# Appendix: Exponent of the density-of-states tail for Gaussian white noise

## 1. Premises and conventions

A particle of effective mass $m$ moves in $d$ dimensions in a real random potential $V$,

$$H=-\frac{\hbar^2}{2m}\nabla^2+V(\mathbf r),\qquad \langle V\rangle=0,\qquad \langle V(\mathbf r)V(\mathbf r')\rangle=\gamma\,\delta(\mathbf r-\mathbf r').$$

Energies are counted from the band edge in the mean potential. A tail state has energy $E=-|E|<0$. The noise strength $\gamma$ has the dimension energy² × length$^d$.

The noise is Gaussian. To give it a meaning at short distances, let $V$ be constant in cubic cells of edge $\ell$ and volume $w=\ell^d$. The cell values are independent and have variance $\gamma/w$, so each contributes a factor $\exp(-wV^2/2\gamma)$ to the probability density. The product over cells is $e^{-A[V]}$ with

$$A[V]=\frac{1}{2\gamma}\int V^2\,d^dr .$$

Let $\rho(E)$ be the number of levels per unit energy and volume. Its tail is treated by Laplace's principle for weak noise: as $\gamma\to0$ at fixed $E$ and $\ell$, the leading term of $\ln\rho(E)$ is $-A$ at the most probable potential that has a level at $E$. The minimum of $A$ is then evaluated for $\ell\to0$, where $V$ ranges over the square-integrable functions. The sign $\simeq$ denotes equality of leading terms in this sense. Factors multiplying the exponential are not determined.

The claim to be derived is, for $d=1,2,3$,

$$\ln\rho(E)\simeq-\frac{a_d}{\gamma}\,|E|^{\,2-d/2}\left(\frac{\hbar^2}{2m}\right)^{d/2},$$

with a pure number $a_d$, together with the form $V\propto-\psi^2$ of the optimal potential.

## 2. A lower bound on the cost of a level

Let $V$ have a bound eigenfunction $\psi$ at energy $-|E|$. Since $H$ is real, $\psi$ can be chosen real, and it is normalised, $\int\psi^2\,d^dr=1$. Define

$$T=\frac{\hbar^2}{2m}\int|\nabla\psi|^2\,d^dr,\qquad P=\int\psi^4\,d^dr .$$

Multiplying the Schrödinger equation by $\psi$ and integrating gives $T+\int V\psi^2\,d^dr=-|E|$, or

$$\int(-V)\,\psi^2\,d^dr=|E|+T .$$

The Cauchy–Schwarz inequality bounds the left side by $\left(\int V^2\,d^dr\right)^{1/2}P^{1/2}$. Both sides are positive, so squaring yields

$$A[V]\ \ge\ \frac{1}{2\gamma}\,F[\psi],\qquad F[\psi]=\frac{(|E|+T)^2}{P}.$$

Equality holds if and only if $-V$ is proportional to $\psi^2$:

$$V=-\mu\,\psi^2,\qquad \mu=\frac{|E|+T}{P}>0 .$$

The constant $\mu$ follows from inserting this form in the preceding integral. The argument did not assume that $\psi$ is the ground state, so the bound covers every level at $E$. What remains is to minimise $F$ over $\psi$ and to show that the minimum belongs to an actual eigenfunction.

## 3. Dilation fixes the power of the energy

Replace $\psi(\mathbf r)$ by $t^{d/2}\psi(t\mathbf r)$ with $t>0$. The norm is unchanged, while $T\to t^2T$ and $P\to t^dP$. Hence

$$F(t)=\frac{(|E|+t^2T)^2}{t^dP},\qquad \frac{d\ln F}{d\ln t}=\frac{4t^2T}{|E|+t^2T}-d .$$

The fraction rises monotonically from 0 to 4 as $t$ grows. For $d<4$ the derivative therefore changes sign once, from negative to positive, and $F$ has its minimum at

$$t^2T=\frac{d}{4-d}\,|E| .$$

There $|E|+t^2T=4|E|/(4-d)$, and substitution gives

$$F_{\min}=16\,(4-d)^{d/2-2}\,d^{-d/2}\;|E|^{\,2-d/2}\;\frac{T^{d/2}}{P}.$$

The energy has separated from the shape of $\psi$. Taking the factor $(\hbar^2/2m)^{d/2}$ out of $T^{d/2}$ and dividing by $2\gamma$ gives the claimed law with

$$a_d=8\,(4-d)^{d/2-2}\,d^{-d/2}\;\min_\psi\frac{\left(\int|\nabla\psi|^2\,d^dr\right)^{d/2}}{\int\psi^4\,d^dr}.$$

By the Gagliardo–Nirenberg inequality in its sharp form, valid for $d=1,2,3$, this minimum is positive and is attained by a positive function.

The restriction $d<4$ is essential to the argument. For $d=4$ the derivative is negative at every $t$, and $F$ falls towards $T^2/P$ as $t\to\infty$, a value independent of $|E|$ that no finite $t$ attains. For $d>4$, $F\to0$ as $t\to\infty$: an ever narrower well costs ever less.

The dilation $\psi(\mathbf r)\to t^{d/2}\psi(t\mathbf r)$ changes the cost as plotted here, relative to its value at $t=1$, for an undilated function with $T=|E|$. For $d=1,2,3$ the cost has a minimum, which moves to larger $t$ as $d$ grows. For $d=4$ the curve levels off without a minimum, and for $d=5$ it keeps falling.

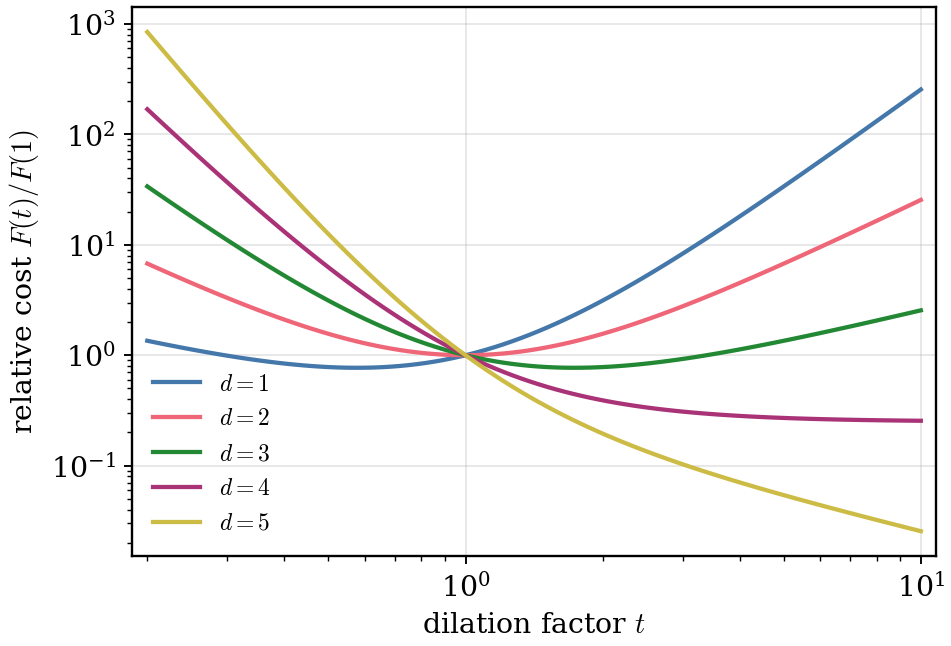

## 4. The minimum is an eigenstate

For functions that are not normalised, write $F=M^2/P$ with $M=|E|\int\psi^2\,d^dr+T$. This expression does not change when $\psi$ is multiplied by a constant, so $\psi$ can be varied freely. Stationarity of $\ln F=2\ln M-\ln P$ requires

$$\frac{2}{M}\left(2|E|\psi-2\,\frac{\hbar^2}{2m}\nabla^2\psi\right)-\frac{4\psi^3}{P}=0 .$$

With normalisation restored, $M/P=\mu$, and the condition becomes

$$-\frac{\hbar^2}{2m}\nabla^2\psi-\mu\,\psi^3=-|E|\,\psi .$$

This is the Schrödinger equation in the potential $V=-\mu\psi^2$, at energy $-|E|$. The minimiser of $F$ thus generates a potential that has the required level and satisfies the bound of Section 2 with equality. The minimum of $A$ is therefore $F_{\min}/2\gamma$ for the best shape. Since the minimiser is positive, it cannot be orthogonal to the non-negative ground state of this potential, so $-|E|$ is the lowest level.

## 5. Dimensionless form

Let $\kappa=\sqrt{2m|E|}/\hbar$, $\mathbf x=\kappa\mathbf r$ and $\psi=\sqrt{|E|/\mu}\;\varphi(\mathbf x)$. The equation loses all its parameters,

$$-\nabla^2\varphi+\varphi-\varphi^3=0,\qquad V=-|E|\,\varphi^2(\kappa\mathbf r),$$

where $\nabla$ now acts on $\mathbf x$. The cost is

$$A=\frac{|E|^2}{2\gamma\,\kappa^d}\int\varphi^4\,d^dx .$$

Because $|E|^2\kappa^{-d}=|E|^{2-d/2}(\hbar^2/2m)^{d/2}$, comparison with the claimed law gives

$$a_d=\frac12\int\varphi^4\,d^dx .$$

Define $N=\int\varphi^2\,d^dx$, $K=\int|\nabla\varphi|^2\,d^dx$ and $Q=\int\varphi^4\,d^dx$. Multiplying the equation by $\varphi$ and integrating gives $K+N=Q$. The optimum under dilation, reached at $t=1$ for the minimiser, gives $K/N=d/(4-d)$. Together,

$$N=\left(1-\frac d4\right)Q,\qquad a_d=\frac{2N}{4-d}.$$

## 6. One dimension

Multiply $\varphi''=\varphi-\varphi^3$ by $2\varphi'$ and integrate. The constant vanishes because $\varphi$ and $\varphi'$ decay, so $\varphi'^2=\varphi^2-\varphi^4/2$. At the maximum $\varphi^2=2$. With the maximum at the origin, the solution is

$$\varphi=\frac{\sqrt2}{\cosh x},\qquad \int_{-\infty}^{\infty}\varphi^4\,dx=4\cdot\frac43=\frac{16}{3},\qquad a_1=\frac83 .$$

A family of solvable wells provides a separate check. In the dimensionless units, $V=-\nu(\nu+1)\sigma^2/\cosh^2(\sigma x)$ with $\nu,\sigma>0$ has the eigenfunction $\cosh^{-\nu}(\sigma x)$ at energy $-\nu^2\sigma^2$. Placing this level at $-1$ requires $\sigma=1/\nu$. The cost is then

$$\frac12\int V^2\,dx=\frac23\,\frac{(\nu+1)^2}{\nu},$$

which is smallest at $\nu=1$, where it equals $8/3$ and the well is $-\varphi^2$.

## 7. Two and three dimensions

In the dimensionless units the quantity to minimise is

$$J[\varphi]=\frac{(N+K)^2}{Q},\qquad a_d=\frac12\min J ,$$

since $J=Q$ at the solution. Any trial function gives an upper bound on $a_d$. For a single Gaussian $e^{-\alpha x^2}$,

$$J=(1+d\alpha)^2\left(\frac{\pi}{\alpha}\right)^{d/2},$$

which is smallest at $\alpha=1/(4-d)$. A more flexible trial function is

$$\varphi=\sum_{k=0}^{4}c_k\,g_k,\qquad g_k=e^{-\alpha_kx^2},\qquad \alpha_k=\frac{1}{4-d}\left(\frac52\right)^{k-2}.$$

The quadratic form $N+K=\sum_{ij}c_iB_{ij}c_j$ has the matrix

$$B_{ij}=\left(\frac{\pi}{\alpha_i+\alpha_j}\right)^{d/2}\left(1+\frac{2d\,\alpha_i\alpha_j}{\alpha_i+\alpha_j}\right),$$

and the quartic form is $Q=\sum_ic_ib_i$ with

$$b_i=\int g_i\varphi^3\,d^dx=\sum_{jkl}c_jc_kc_l\left(\frac{\pi}{\alpha_i+\alpha_j+\alpha_k+\alpha_l}\right)^{d/2}.$$

The coefficients are improved by replacing $c$ with a positive multiple of $B^{-1}b(c)$. This step cannot raise $J$. To see this, scale the old vector $c$ and the new vector $c'$ so that $N+K=1$ for both. Among all vectors scaled in this way, $c'$ gives the largest value of $\sum_ib_i(c)c'_i$. Since $\varphi^4$ is convex in $\varphi$, and $\varphi$ is linear in the coefficients, $Q$ is convex with gradient $4b$. Hence

$$Q(c')\ \ge\ Q(c)+4\sum_ib_i(c)\,(c'_i-c_i)\ \ge\ Q(c).$$

Starting from the single Gaussian $k=2$, eight steps for $d=1,2$ and sixteen steps for $d=3$ give the following variational values.

| $d$ | $a_d$ from the trial function | energy dependence of $\ln\rho$ |
|---|---|---|
| 1 | 2.67 | $-\lvert E\rvert^{3/2}$ |
| 2 | 11.7 | $-\lvert E\rvert$ |
| 3 | 37.8 | $-\lvert E\rvert^{1/2}$ |

In one dimension the procedure reproduces $8/3$ to within one part in a thousand.

For $d=2$ the leading exponent is linear in the energy,

$$\ln\rho\simeq-\frac{|E|}{E_0},\qquad E_0=\frac{2m\gamma}{a_2\hbar^2}.$$

This linearity concerns the exponent; the energy dependence of the prefactor lies outside the derivation.

## 8. Illustration: a hole tail in ZnSeTe

Consider a three-dimensional model of the alloy ZnSe$_{1-y}$Te$_y$ with $y=$ 0.5. Hole energy is counted opposite to electron energy, so a state at distance $|E|$ above the mean valence-band edge has hole energy $-|E|$. The model has one isotropic parabolic hole band with an assumed mass of 0.5 free-electron masses.

Each anion site occupies an assumed volume $\Omega=$ 0.05 nm³ and carries Te with probability $y$, independently of the other sites. A Te atom in place of Se lowers the hole potential in that volume by an assumed $U=$ 0.8 eV. The occupation of a site has variance $y(1-y)$. A region of volume $w$ contains $w/\Omega$ sites, so its mean potential has variance $y(1-y)U^2\Omega/w$. Comparison with $\gamma/w$ gives

$$\gamma=y(1-y)\,U^2\,\Omega ,$$

which is 0.00800 eV² nm³. The model replaces the site noise by Gaussian white noise of this strength.

At $|E|=$ 10 meV the decay length is $1/\kappa=$ 2.76 nm. The volume occupied by the optimal state, measured by $1/\int\psi^4\,d^3r=N^2/(Q\kappa^3)=a_3/(8\kappa^3)$, is 99.4 nm³. It contains more than a thousand anion sites.

The trial function gives a well of depth $|E|\varphi^2(0)=$ 180 meV. In the alloy model a local Te fraction $f$ shifts the potential by $-U(f-y)$, so the centre of the well corresponds to $f=$ 0.73, which lies below 1 as a composition must.

The exponent for $d=3$ is

$$A=\frac{a_3}{\gamma}\,|E|^{1/2}\left(\frac{\hbar^2}{2m}\right)^{3/2},$$

and its value is $A=$ 9.94. The corresponding exponential factor in the model's density of hole states is $e^{-A}=$ 4.8 × 10⁻⁵.